Question: Oxidising germanium through a thin inert cap – what happens to the linear-parabolic law?

I want to grow GeO₂ on germanium underneath a 2 nm Y₂O₃ cap, in high-pressure O₂ at 500 °C. For bare germanium I would write x² + A x = B t, with x the oxide thickness after time t. With the cap, O₂ has to cross one more layer before it gets to the oxide. Does that change A, B or both? And which property of the cap matters: its diffusion coefficient, or something else? I'd like to see the derivation from the flux balance, with numbers at the end.

Answer

The cap changes A and leaves B alone. For a cap of thickness L,

    x² + (A + 2 P_ox L/P_cap) x = B t,

where P_ox and P_cap are the O₂ permeabilities of the oxide and the cap. A permeability is a diffusion coefficient times a solubility, so the diffusion coefficient of the cap does not settle the matter by itself. The derivation follows.

1. Premises and conventions

The geometry is planar. From the outside in, the stack is O₂ gas, cap (thickness L), GeO₂ (thickness x), germanium. The coordinate z starts at the outer surface of the cap and points inwards. It is attached to the cap, and new oxide is added at the germanium side, so the oxide/germanium interface sits at z = L + x. Fluxes J count O₂ molecules per area and time, positive inwards.

(a) The cap is inert: it neither consumes O₂ nor changes its thickness or composition.

(b) O₂ dissolves as molecules in both layers and obeys Henry's law: in equilibrium with O₂ gas at pressure p, the dissolved concentration is S p. The solubility is S_cap in the cap and S_ox in the oxide.

(c) O₂ moves by Fickian diffusion, with constant coefficients D_cap and D_ox.

(d) There is local equilibrium at the gas/cap surface and at the cap/oxide boundary. Neither of them adds a resistance of its own.

(e) At the germanium interface the reaction Ge + O₂ → GeO₂ is irreversible and first order. It consumes k C molecules per area and time, where C is the O₂ concentration in the oxide at that interface and k is a constant with the dimension of a velocity.

(f) All germanium that reacts stays in the film as GeO₂ of uniform density, with N formula units per volume. No GeO escapes.

(g) Permeation is steady: at each moment the same flux J crosses the cap, crosses the oxide and is consumed at the interface. The O₂ stored in the layers is left out of the balance.

(h) The gas pressure p and the temperature are constant, and x = 0 at t = 0.

The permeabilities are defined as

    P_cap = D_cap S_cap,   P_ox = D_ox S_ox.

2. A variable that is continuous across the stack

The concentration C jumps at the cap/oxide boundary if the two solubilities differ. It helps to use

    u(z) = C(z)/S,

with S the solubility of the layer that contains z. By (b), u is the pressure of O₂ gas that would be in equilibrium with the layer at that depth. At the cap/oxide boundary both layers are in equilibrium with each other, hence with the same gas pressure, so u has one value there. At the outer surface u = p.

Call u₁ the value at the cap/oxide boundary and u₂ the value at the oxide/germanium interface.

3. The three fluxes

Inside a layer Fick's law reads J = −D dC/dz. Since S is constant within the layer, C = S u gives

    J = −D S du/dz = −P du/dz.

Neither layer has sources or sinks of O₂ in its interior, so by (g) J does not depend on z. Then du/dz is constant within each layer, and u is a straight line there. From one face of each layer to the other:

    cap:    J = P_cap (p − u₁)/L      (1)
    oxide:  J = P_ox (u₁ − u₂)/x      (2)

At the germanium interface the concentration in the oxide is S_ox u₂, so (e) gives

    reaction:  J = k S_ox u₂          (3)

4. Eliminating the inner pressures

Solve each equation for its pressure drop:

    p − u₁  = J L/P_cap
    u₁ − u₂ = J x/P_ox
    u₂      = J/(k S_ox)

Add the three lines. On the left u₁ and u₂ cancel and p remains:

    p = J [ L/P_cap + x/P_ox + 1/(k S_ox) ].

So the flux is

    J = p / [ L/P_cap + x/P_ox + 1/(k S_ox) ].      (4)

The three terms in the bracket are resistances in series. The oxide term grows with x; the other two stay fixed during the run.

Multiply numerator and denominator by P_ox. Because P_ox/(k S_ox) = D_ox/k,

    J = P_ox p / [ x + D_ox/k + P_ox L/P_cap ].     (5)

Each resistance is now expressed as a thickness of GeO₂ that would resist the flow equally. For the cap this equivalent thickness is

    ℓ = P_ox L/P_cap.

This answers the second part of the question. At fixed L, doubling the solubility of O₂ in the cap halves ℓ, just as doubling its diffusion coefficient does.

5. From flux to growth rate

The reaction uses one O₂ molecule for each GeO₂ unit. When the film thickens by dx it gains N dx units per area, and these need N dx molecules. In time dt the interface receives J dt. Therefore

    N dx/dt = J.

Insert (5):

    dx/dt = (P_ox p/N) / [ x + D_ox/k + ℓ ].        (6)

Define

    A = 2 D_ox/k,
    B = 2 P_ox p/N,
    A′ = A + 2ℓ = A + 2 P_ox L/P_cap.

Multiplying the numerator and the denominator of (6) by 2 gives

    dx/dt = B/(2x + A′).                            (7)

6. Integration

Separate the variables in (7) and integrate from x = 0 at t = 0:

    ∫₀ˣ (2y + A′) dy = ∫₀ᵗ B ds,

and hence

    x² + A′ x = B t,

or, written out,

    x² + (A + 2 P_ox L/P_cap) x = B t.              (8)

This is the stated law. For L = 0 it becomes x² + A x = B t, the law for bare germanium with the same A and B.

The quadratic has one positive and one negative root for t > 0. A thickness cannot be negative, so

    x(t) = √(A′²/4 + B t) − A′/2.                   (9)

7. What the cap does to the linear regime

Divide (8) by A′:

    B t/A′ = x (1 + x/A′).

The left side is the thickness that a purely linear law with slope B/A′ would predict. It exceeds the true x by the fraction x/A′, which tends to zero as t → 0. So the initial growth rate is B/A′, and from the definitions

    B/A′ = p / { N [ L/P_cap + 1/(k S_ox) ] }.

P_ox has dropped out: at the start there is no oxide to cross, and the rate is set by the cap and the reaction in series.

Now choose a tolerance ε and call the growth linear as long as the linear law overshoots by no more than the fraction ε. This regime ends at

    x_ε = ε A′,
    t_ε = ε (1 + ε) A′²/B,

where the second line follows from putting x = ε A′ into (8). Compared with bare germanium at the same ε, the regime is longer in thickness by the factor A′/A and longer in time by the factor (A′/A)². Its slope is lower by the factor A/A′. The cap therefore makes the growth slower and keeps it linear for longer.

8. Why B is unchanged

Divide (8) by t and factor out x²:

    (x²/t)(1 + A′/x) = B.

By (9) x grows without bound, so A′/x → 0 and x²/t → B. The cap does not alter this limit. The reason can be read from (4): the reciprocal flux 1/J rises with x at the rate 1/(P_ox p), and the cap adds a constant to 1/J without touching that rate. B records how fast the resistance of the growing layer increases, and the growing layer is GeO₂ with or without a cap.

An unchanged B does not mean that the two films become equally thick. For large t the root in (9) approaches √(B t), since

    √(A′²/4 + B t) − √(B t) = (A′²/4) / [ √(A′²/4 + B t) + √(B t) ] → 0.

So x approaches √(B t) − A′/2 under the cap and √(B t) − A/2 without it. The difference tends to

    (A′ − A)/2 = ℓ.

In the long run the capped film lags behind the bare one by the equivalent thickness of the cap.

9. A cross-check: replace the cap by oxide

Suppose there is no cap, but the germanium starts with a GeO₂ film of thickness ℓ. Let x now denote the oxide added to it. The total thickness ℓ + x obeys the bare law, counted from the starting thickness:

    (ℓ + x)² + A (ℓ + x) − ℓ² − A ℓ = B t.

Expanding the left side gives

    x² + (A + 2ℓ) x = B t,

which is (8). A cap with permeability P_cap and thickness L slows the later growth exactly as a pre-existing oxide of thickness P_ox L/P_cap does. The factor 2 in the cap term comes from the cross term of the square.

10. What high pressure does

A and ℓ contain no pressure, while B is proportional to p. Equation (8) therefore depends on pressure and time through the product p t. Under the premises above, doubling the O₂ pressure at fixed temperature gives the same thickness in half the time, and the ratio A′/A stays as it was.

11. Numerical illustration

Take the cap of the question, L = 2 nm, at 500 °C, with an O₂ pressure of 7 MPa and a run of 1800 s. No material data enter here. The following are assumed parameters of a model stack at this temperature, so the thicknesses below belong to the model:

    D_ox  = 5 × 10⁻¹² cm²/s   (assumed)
    S_ox  = 5 × 10¹⁷ cm⁻³ MPa⁻¹   (assumed)
    D_cap = 2 × 10⁻¹² cm²/s   (assumed)
    S_cap = 2.5 × 10¹⁷ cm⁻³ MPa⁻¹   (assumed)
    k     = 10⁻⁵ cm/s   (assumed)
    N     = 2 × 10²² cm⁻³   (assumed)

Step 1, the coefficients. The permeability ratio is P_ox/P_cap = 5, so the cap is equivalent to ℓ = 10 nm of GeO₂. Then

    A  = 2 D_ox/k = 10 nm
    A′ = A + 2ℓ = 30 nm
    B  = 2 P_ox p/N = 0.175 nm²/s

Step 2, the linear regime. With a tolerance ε = 0.1, the linear law holds for bare germanium up to 1 nm, reached after 62.9 s. Under the cap it holds up to 3 nm, reached after 566 s. The initial growth rate falls from 0.0175 nm/s to 0.00583 nm/s.

Step 3, the thickness. At the end of the run B t = 315 nm², and (9) gives

    without cap:  x = 13.4 nm
    with cap:     x = 8.24 nm

The gap is 5.20 nm at this time; its long-time limit is ℓ = 10 nm.

Time t is varied here on logarithmic axes, with the cap thickness L = 2 nm, the pressure p = 7 MPa and the assumed parameters of the model stack held fixed. At short times the capped film is clearly the thinner one, because the cap raises the linear coefficient. At long times both curves approach the same parabolic law x = √(B t), because B is unchanged.

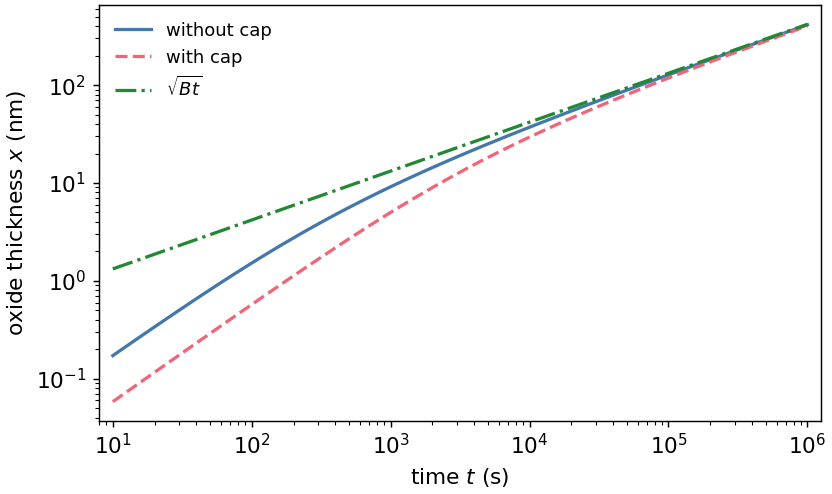

Step 4, where the pressure drops. By (5), the shares of the cap, the oxide and the reaction in the total resistance are in the ratio ℓ : x : A/2. At the end of the capped run they are 43.0 %, 35.5 % and 21.5 %.

Step 5, the steady-state premise. In the steady profile u nowhere exceeds p, so the layers hold at most p (S_cap L + S_ox x) molecules per area. The film has consumed N x. The ratio of the two is at most 1.96 × 10⁻⁴ at the end of the run, so the stored O₂ left out of the balance is at most this fraction of the O₂ consumed.

For this model stack, then, the 2 nm cap raises the linear coefficient from 10 nm to 30 nm, leaves B at 0.175 nm²/s, and reduces the oxide grown in 1800 s from 13.4 nm to 8.24 nm.